# Capacity of the high-low-high constraint in a line of q-level cells

## Statement

Let each cell of a line hold one of the levels $0,1,\dots,q-1$, with integer $q\ge 2$. Level $0$ is the lowest threshold state and level $q-1$, called high, is the highest. A word is admissible if no three consecutive cells hold

$$(q-1),\;0,\;(q-1).$$

Let $N(n)$ be the number of admissible words of $n$ cells. The capacity in bits per cell is

$$\mathcal C_q=\lim_{n\to\infty}\frac{\log_2 N(n)}{n}=\log_2\lambda ,$$

where $\lambda$ is the single real root of

$$f(z)=z^3-qz^2+z-(q-1)=0 .$$

The root lies in $q-1<\lambda<q$, and the other two roots have modulus below 1. An equivalent equation for $\lambda$ is

$$q=\lambda+\frac{1}{\lambda^2+1}.$$

For $q=2$ the capacity is 0.811 bits per cell.

## Premises and conventions

1. Writing and reading are free of errors. The forbidden pattern is the sole restriction on a word.
2. The ends of the line are open: a pattern counts as forbidden if all three of its cells belong to the line.
3. The empty word counts as one admissible word, so $N(0)=1$.
4. An encoder assigns distinct admissible words to distinct messages. It can therefore store $k$ bits in $n$ cells if and only if $2^k\le N(n)$.

By premise 4 the largest number of stored bits is $k_{\max}(n)=\lfloor\log_2N(n)\rfloor$. Since $\log_2N(n)-1<k_{\max}(n)\le\log_2N(n)$, the ratio $k_{\max}(n)/n$ has the same limit as $\log_2N(n)/n$. The limit defined above is thus the largest storage rate reached as the line grows.

## Proof

### Step 1: three states suffice

Build a word from left to right. Whether the next level is permitted depends on whether the last two cells hold high, then $0$. Sort the admissible words into three classes:

- $H$: the last cell is high.
- $Z$: the last two cells are high, then $0$.
- $O$: all other words, including the empty word.

Appending one level has these effects:

| Present class | Append high | Append 0 | Append one of the other $q-2$ levels |
|---|---|---|---|
| $O$ | $H$ | $O$ | $O$ |
| $H$ | $H$ | $Z$ | $O$ |
| $Z$ | forbidden | $O$ | $O$ |

In the last row, appending $0$ gives a word that ends in $0,0$. Its last two cells are not high, then $0$, so it belongs to $O$.

With the order $(O,H,Z)$, rows for the present class and columns for the next, the numbers of permitted continuations form the matrix

$$A=\begin{pmatrix}q-1&1&0\\ q-2&1&1\\ q-1&0&0\end{pmatrix}.$$

Each admissible word corresponds to one path that starts in $O$. Hence

$$N(n)=\begin{pmatrix}1&0&0\end{pmatrix}A^n\begin{pmatrix}1\\1\\1\end{pmatrix}.$$

### Step 2: characteristic polynomial and recurrence

Expand the determinant along the first row:

$$\begin{aligned}
\det(zI-A)&=\begin{vmatrix}z-q+1&-1&0\\-(q-2)&z-1&-1\\-(q-1)&0&z\end{vmatrix}\\
&=(z-q+1)\,z(z-1)-(q-2)z-(q-1)\\
&=z^3-qz^2+(q-1)z-(q-2)z-(q-1)\\
&=z^3-qz^2+z-(q-1)=f(z).
\end{aligned}$$

By the Cayley–Hamilton theorem, $A^3-qA^2+A-(q-1)I=0$. Multiplying by $A^n$ and inserting the result between the two vectors of step 1 gives

$$N(n+3)=q\,N(n+2)-N(n+1)+(q-1)N(n).$$

The starting values are $N(0)=1$, $N(1)=q$ and $N(2)=q^2$, because the pattern needs three cells. The recurrence then yields

$$N(3)=q^3-1,\qquad N(4)=q^4-2q,\qquad N(5)=q^5-3q^2+1.$$

The last value can be confirmed by inclusion and exclusion. Five cells contain three windows of three cells. A forbidden pattern in one given window leaves two cells free, which gives $q^2$ words per window. Patterns in adjacent windows contradict each other, since a shared cell would have to be both $0$ and high. Patterns in the first and third windows are compatible and fix all five cells, which gives one word. The count is therefore $q^5-3q^2+1$.

### Step 3: location of the roots

Group the terms of the cubic:

$$f(z)=(z^2+1)(z-q)+1=(z^2+1)\,[g(z)-q],\qquad g(z)=z+\frac1{z^2+1}.$$

For real $z$ the factor $z^2+1$ is positive, so the real roots of $f$ are the solutions of $g(z)=q$. The derivative is

$$g'(z)=1-\frac{2z}{(z^2+1)^2}.$$

For real $z$, $2z\le z^2+1\le(z^2+1)^2$. The first equality requires $z=1$ and the second requires $z=0$, so they cannot hold together. Hence $g'(z)>0$ for every real $z$. Since $g$ runs continuously from $-\infty$ to $+\infty$, there is one real root $\lambda$.

From $q-\lambda=1/(\lambda^2+1)$ and $0<1/(\lambda^2+1)\le1$ follows $q-1\le\lambda<q$. As $q\ge2$, this gives $\lambda\ge1$, so $1/(\lambda^2+1)<1$ and the lower bound is strict:

$$q-1<\lambda<q.$$

The root is simple, because differentiating the factored form at $g(\lambda)=q$ gives

$$f'(\lambda)=(\lambda^2+1)\,g'(\lambda)>0 .$$

The other two roots are therefore not real. Since $f$ has real coefficients, they form a conjugate pair $\mu,\bar\mu$. The product of the three roots is $q-1$, so

$$|\mu|^2=\frac{q-1}{\lambda}<1 .$$

### Step 4: growth of the number of words

Define, for $|z|>q$,

$$W(z)=\sum_{n=0}^{\infty}N(n)z^{-n}.$$

The series converges because $N(n)\le q^n$. In the product $f(z)W(z)$, the recurrence cancels every coefficient of $z^{-n}$ with $n\ge0$. The remaining terms are

$$\begin{aligned}
f(z)W(z)&=N(0)z^3+[N(1)-qN(0)]z^2+[N(2)-qN(1)+N(0)]z\\
&=z^3+z=z(z^2+1).
\end{aligned}$$

The three roots of $f$ are distinct, so partial fractions give

$$W(z)=\sum_{r\in\{\lambda,\mu,\bar\mu\}}c_r\,\frac{z}{z-r},\qquad c_r=\frac{r^2+1}{f'(r)} .$$

All roots have modulus below $q$. Each fraction can therefore be expanded as $z/(z-r)=\sum_{n\ge0}r^nz^{-n}$. Comparing coefficients gives

$$N(n)=K\lambda^n+c_\mu\mu^n+\overline{c_\mu}\,\bar\mu^{\,n},$$

$$K=\frac{\lambda^2+1}{f'(\lambda)}=\frac1{g'(\lambda)}=\left[1-\frac{2\lambda}{(\lambda^2+1)^2}\right]^{-1}>1 .$$

Since $|\mu|<1$, the last two terms of $N(n)$ tend to zero. Since $K>0$ and $\lambda>1$, it follows that $N(n)/(K\lambda^n)\to1$. Taking logarithms,

$$\frac{\log_2N(n)}n=\log_2\lambda+\frac{\log_2K}{n}+\frac1n\log_2\frac{N(n)}{K\lambda^n}\;\longrightarrow\;\log_2\lambda .$$

This proves the statement. $\square$

## Consequence 1: loss against unrestricted storage

Unrestricted cells store $\log_2q$ bits each. The capacity loss per cell is

$$\Delta_q=\log_2\frac q\lambda=\log_2\!\left[1+\frac1{\lambda(\lambda^2+1)}\right].$$

As $q\to\infty$, the bounds on $\lambda$ give $\lambda\to\infty$ and $\lambda/q\to1$. With $\ln(1+y)/y\to1$ for $y\to0$,

$$\lim_{q\to\infty}q^3\,\Delta_q\ln2=1 .$$

The loss thus approaches $q^{-3}/\ln2$ bits per cell. Here $q^{-3}$ is the probability that three independent, uniformly distributed levels form the forbidden pattern.

The plot below compares the exact loss $\Delta_q$ for $q=2$ to $8$ with the limiting law $q^{-3}/\ln2$, drawn as a continuous curve. The loss falls from 0.189 bits per cell at $q=2$ to 0.00279 bits per cell at $q=8$, and the points lie close to the curve even for small $q$.

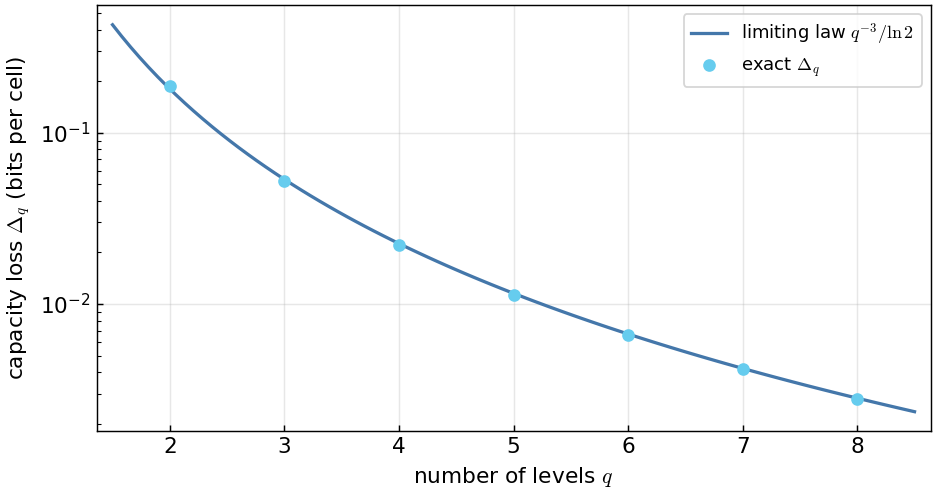

## Consequence 2: a source that reaches the capacity

The equation $Av=\lambda v$ has the positive solution

$$v_O=1,\qquad v_H=\frac{\lambda^2}{\lambda^2+1},\qquad v_Z=\frac{q-1}{\lambda}=\frac{\lambda^2-\lambda+1}{\lambda^2+1}.$$

In class $i$, choose each permitted level that leads to class $j$ with probability $v_j/(\lambda v_i)$. These probabilities add up to 1 because $\sum_jA_{ij}v_j=\lambda v_i$.

The row vector $u=(\lambda(\lambda-1),\,\lambda,\,1)$ satisfies $uA=\lambda u$. The stationary class probabilities are therefore $\pi_i=u_iv_i/\sum_ku_kv_k$, since

$$\sum_i u_iv_i\,\frac{A_{ij}v_j}{\lambda v_i}=\frac{v_j}{\lambda}\sum_iu_iA_{ij}=u_jv_j .$$

Start the source with the probabilities $\pi_i$. The mean entropy of the next level, given the present class, is

$$-\sum_{i,j}\pi_i\frac{A_{ij}v_j}{\lambda v_i}\log_2\frac{v_j}{\lambda v_i}
=\log_2\lambda-\sum_j\pi_j\log_2v_j+\sum_i\pi_i\log_2v_i=\log_2\lambda .$$

The present class and the next level determine the next class. By the chain rule, $n$ levels have entropy $n\log_2\lambda$ when the initial class is known. Not knowing that class changes the entropy by at most $\log_23$ bits, which vanishes per cell as $n\to\infty$. The source therefore reaches the capacity.

A cell is high precisely when the class after writing it is $H$. The fraction of high cells is thus

$$\pi_H=\frac{\lambda^3}{(\lambda^2+1)^2-2\lambda}.$$

## Numerical illustration: a three-bit charge-trap string

Take a model charge-trap string of $n=$ 128 cells with $q=$ 8 levels each, so that an unrestricted cell stores 3 bits. The constraint acts along the string and does not link different strings. The cubic becomes

$$z^3-8z^2+z-7=0 .$$

Its real root and the formulas above give:

| Quantity | Value |
|---|---|
| Root $\lambda$ | 7.98456 |
| Capacity $\log_2\lambda$ | 2.9972 bits per cell |
| Loss $\Delta_q$ | 0.00279 bits per cell |
| Prefactor $K$ | 1.0038 |
| Fraction of high cells $\pi_H$ | 0.1219 |

For the finite string, the matrix formula of step 1 gives the admissible fraction of all words, $N(n)/q^n=$ 0.7839. A string filled with independent, uniformly distributed levels therefore contains at least one forbidden pattern with probability 0.216.

The number of bits that the string can hold follows from

$$\log_2N(n)=n\log_2q+\log_2\frac{N(n)}{q^n}.$$

This equals 383.649. Rounding down gives $k_{\max}=$ 383 bits, against 384 bits without the constraint. The difference is 1 bit per string.

If 16 such strings are encoded together, they have $N(n)^m$ admissible joint words, where $m$ is the number of strings. They hold $\lfloor m\log_2N(n)\rfloor=$ 6138 bits, against 6144 bits without the constraint. The joint loss is 6 bits, which is smaller than the 16 bits lost when each string is encoded separately.